# Gate-height penalty for clearing a metal puddle

**Result.** Gate-opening polish leaves the interlayer dielectric dished by $d_1$ below the gate tops. Aluminium fill leaves a puddle in that dish. Clearing it lowers the surrounding gate tops by $E$, with

$$E\ \ge\ \max(0,\;d_1-d_{ss}),$$

where $d_{ss}>0$ is the steady metal dishing reached in the second polish from a flat start.

## Premises and proof

- Depths are positive downward. $E$ is measured from the gate tops before the second polish.
- At $t=0$ the overburden is gone and the puddle surface is flat, flush with the gate tops.
- The gate tops stay flush with the plane of the surrounding array.
- The puddle's dishing $D$ below that plane obeys $\dot D=f(D)$, $D(0)=0$, with $f$ smooth and $d_{ss}$ the steady state approached.

A solution of such an equation cannot cross its steady state, so $D<d_{ss}$ at any finite time. The metal surface lies at depth $E+D$. It reaches the dielectric floor when

$$E+D=d_1 .$$

Hence $E=d_1-D>d_1-d_{ss}$. Polishing does not raise the gate tops, so $E\ge0$ as well.

## A linear model

To find $E$ itself, take constant array rate $b$ and puddle rate $a(1-D/h)$. Here $a>b$, and $h$ is the recess at which the pad would stop removing metal. Let $S=a/b$. Then

$$\dot D=a(1-D/h)-b,\qquad d_{ss}=h\left(1-\frac1S\right),\qquad D=d_{ss}\left(1-e^{-at/h}\right).$$

**Dimensional analysis.** The five quantities $E,d_1,h,a,b$ involve length and time, which leaves three groups: $E/h$, $\delta=d_1/h$ and $S$. Scaling both rates by one factor at fixed $h$ therefore leaves $E$ unchanged.

With $v=at/h$ we have $E=bt=hv/S$. The clearing condition becomes

$$S\delta=v+(S-1)(1-e^{-v}).$$

Set $c=S(\delta-1)+1$. Then $(v-c)e^{v-c}=(S-1)e^{-c}$, so with $W$ the principal Lambert function

$$E=d_1-d_{ss}+\frac hS\,W\!\left[(S-1)e^{-c}\right].$$

The last term is the excess over $d_1-d_{ss}$.

## Limits

**Small $d_1$, or large $h$.** Expanding the clearing condition to $v^2$ gives $v=\delta+(S-1)\delta^2/(2S)+\dots$, so

$$E=\frac{d_1}{S}+\frac{(S-1)d_1^2}{2S^2h}+\dots$$

The penalty is positive even for $d_1<d_{ss}$: the array erodes while the dishing develops.

**Large $d_1$, or small $h$.** Now $c\to\infty$, and $W(z)=z+\dots$ for small $z$:

$$E=d_1-d_{ss}+d_{ss}e^{-c}+\dots$$

The correction falls by a factor $e$ for each $h/S$ added to $d_1$.

**$S\to1$.** Dishing is first order in $S-1$, so $E=d_1$ may be used inside it:

$$E=d_1-h(S-1)\left(1-e^{-d_1/h}\right)+\dots$$

**$S\to\infty$.** There are three cases.

- $d_1<h$: put $L=-\ln(1-\delta)$ and $v=L+v_1/S$. The order $1/S$ gives $v_1=-(L-\delta)/(1-\delta)$, so
$$E=\frac hS\left[L-\frac{L-\delta}{S(1-\delta)}+\dots\right].$$
- $d_1=h$: here $c=1$ and $E=(h/S)\{1+W[(S-1)/e]\}$.
- $d_1>h$: $E=d_1-h+h/S$, plus a term exponentially small in $S$.

## Crossovers

**In $d_1$ or $h$.** The leading lines $d_1/S$ and $d_1-d_{ss}$ meet at

$$d_1=h,$$

whatever the value of $S$. Differentiating the clearing condition gives

$$\frac{dE}{dd_1}=\frac1{1+(S-1)e^{-v}},$$

which lies between $1/S$ and 1. So $E$ exceeds both lines for $d_1>0$. Its gap above $d_1/S$ grows with $d_1$, and its gap above $d_1-d_{ss}$ shrinks. The excess over the higher line is therefore largest at $d_1=h$, where it equals $(h/S)W[(S-1)/e]$.

**In $S$.** For $d_1<h$, the leading forms $d_1$ and $hL/S$ meet at $S=hL/d_1$. For $h<d_1<2h$, the parts $d_1-h$ and $h/S$ are equal at $S=h/(d_1-h)$.

## Numbers for a model aluminium-gate polish

Assumed parameters: $a=$ 2 nm/s, $b=$ 0.4 nm/s, $h=$ 10 nm. They give $S=$ 5 and $d_{ss}=$ 8 nm. The dish depths are given conditions.

| $d_1$ (nm) | $d_1/S$ (nm) | $\max(0,d_1-d_{ss})$ (nm) | $E$ (nm) |
|---|---|---|---|
| 2 | 0.400 | 0 | 0.435 |
| 10 | 2 | 2 | 3.44 |
| 13 | 2.60 | 5 | 5.51 |

The middle row sits at the crossover $d_1=h$, where the excess over the higher line is 1.44 nm. In the last row, clearing takes $E/b=$ 13.8 s, and the crossover in $S$ at this $d_1$ and $h$ is 3.33.

These penalties belong to the model. Within it, a dish shallower than $d_{ss}$ still costs gate height, and beyond $d_1=h$ the cost per added nanometre of dish rises towards one nanometre.

How does the gate-height penalty pass from one limiting line to the other as the dish deepens? The plot shows $E$ against $d_1$ for fixed $a=$ 2 nm/s, $b=$ 0.4 nm/s and $h=$ 10 nm, together with $d_1/S$ and the lower bound $\max(0,d_1-d_{ss})$. The curve starts along $d_1/S$ and approaches the bound at large $d_1$, with its largest excess over the higher line at $d_1=h$, where the two lines cross.

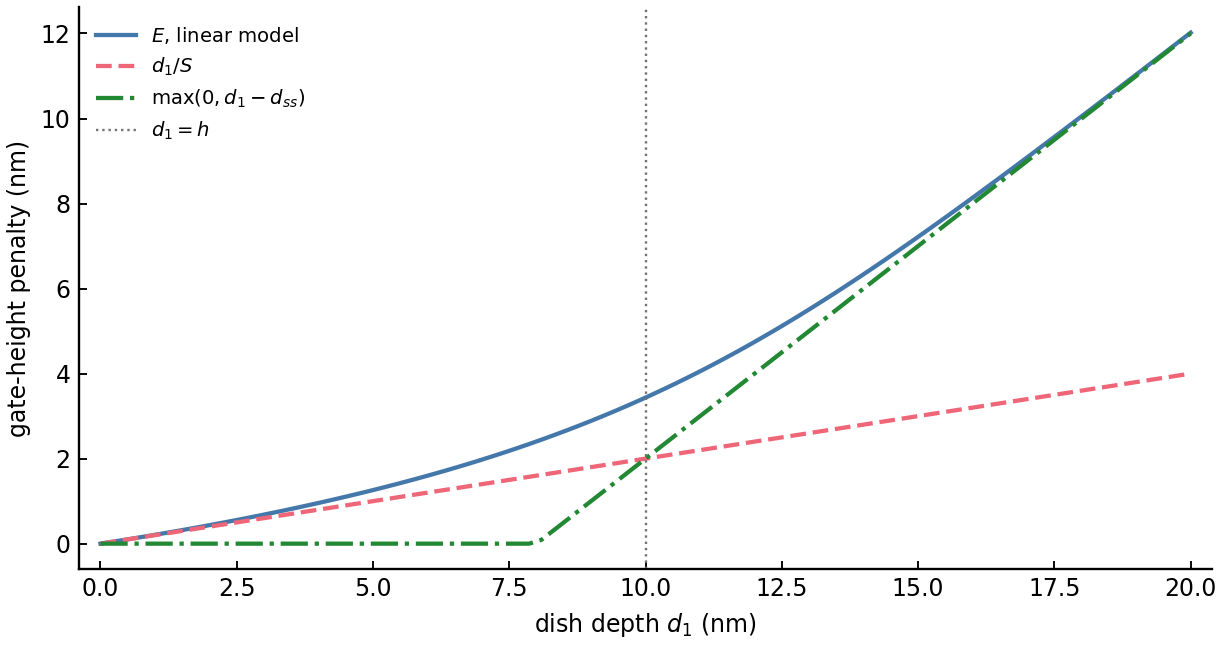

